# How much light does it take to heat a ring resonator out of tune?

A ring of 15 µm radius, with material values close to those of silicon, takes light from one waveguide. Part of the lost light becomes heat, which moves the resonance to longer wavelength. The curves are calculated steady states with linear absorption only; two-photon and free-carrier effects are left out.

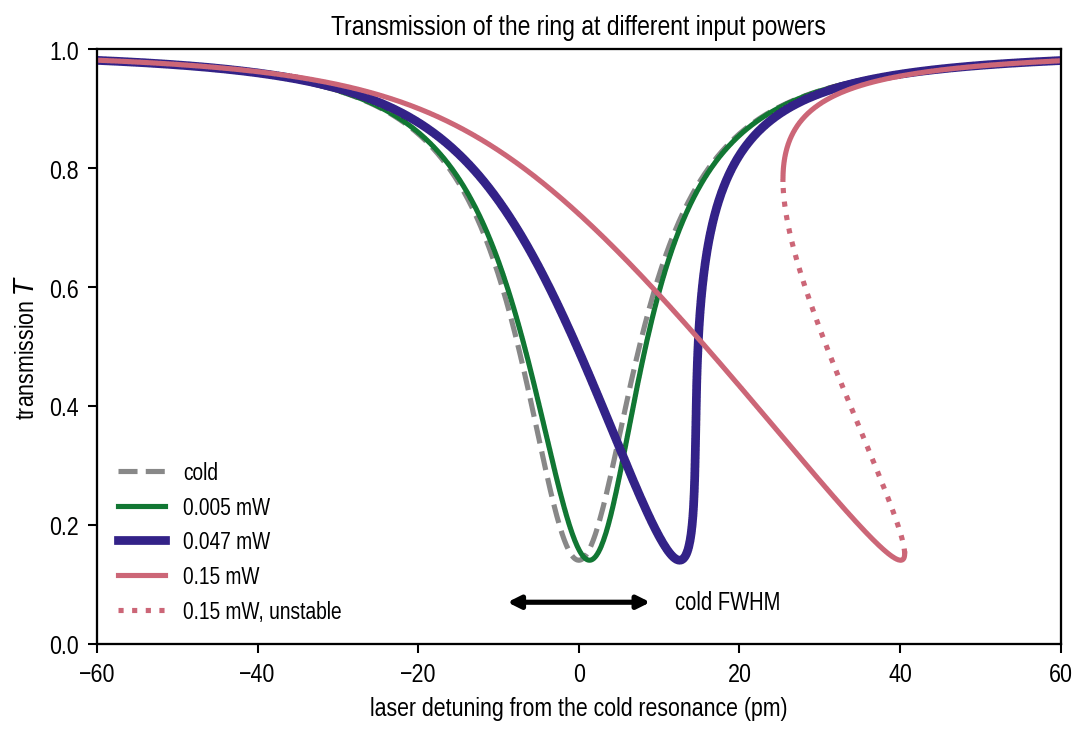

**1. At what power does self-heating matter?**

Use the black arrow, about 18 pm long, as the ruler. The green minimum has moved by less than a tenth of it; the dark blue one by about 13 pm. All minima reach the same floor, so the same fraction of the input is lost there and the shift grows in proportion to power. A shift of one full linewidth therefore needs about $0.047 \times 18/13 \approx 0.065$ mW.

**2. Where is heating negligible even at 0.15 mW?**

Look at the outer edges, where the curves merge. Only about 2% of the input is lost there, against 86% at a minimum, so the ring receives over forty times less heat. The line is also nearly flat, which hides the small shift that remains.

**3. How warm does the ring get?**

The resonance moves by 68 pm per kelvin. Divide the position of the salmon minimum by this number: the result is only about 0.6 K. By the same measure, a drift of the chip's temperature by $18/68 \approx 0.26$ K displaces the line by its whole width. Sub-kelvin stability matters even when the laser's own heating doesn't.

**4. Over what range does the transmission depend on the laser's history?**

At 0.047 mW the right flank is almost vertical but still single-valued. At 0.15 mW it folds over. A slow sweep to longer wavelength follows the lower salmon branch to its right-hand turning point, then jumps up; the return sweep stays high until the left-hand one, then drops. Hold the arrow against the gap between these two points: the memory spans nearly one cold linewidth.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
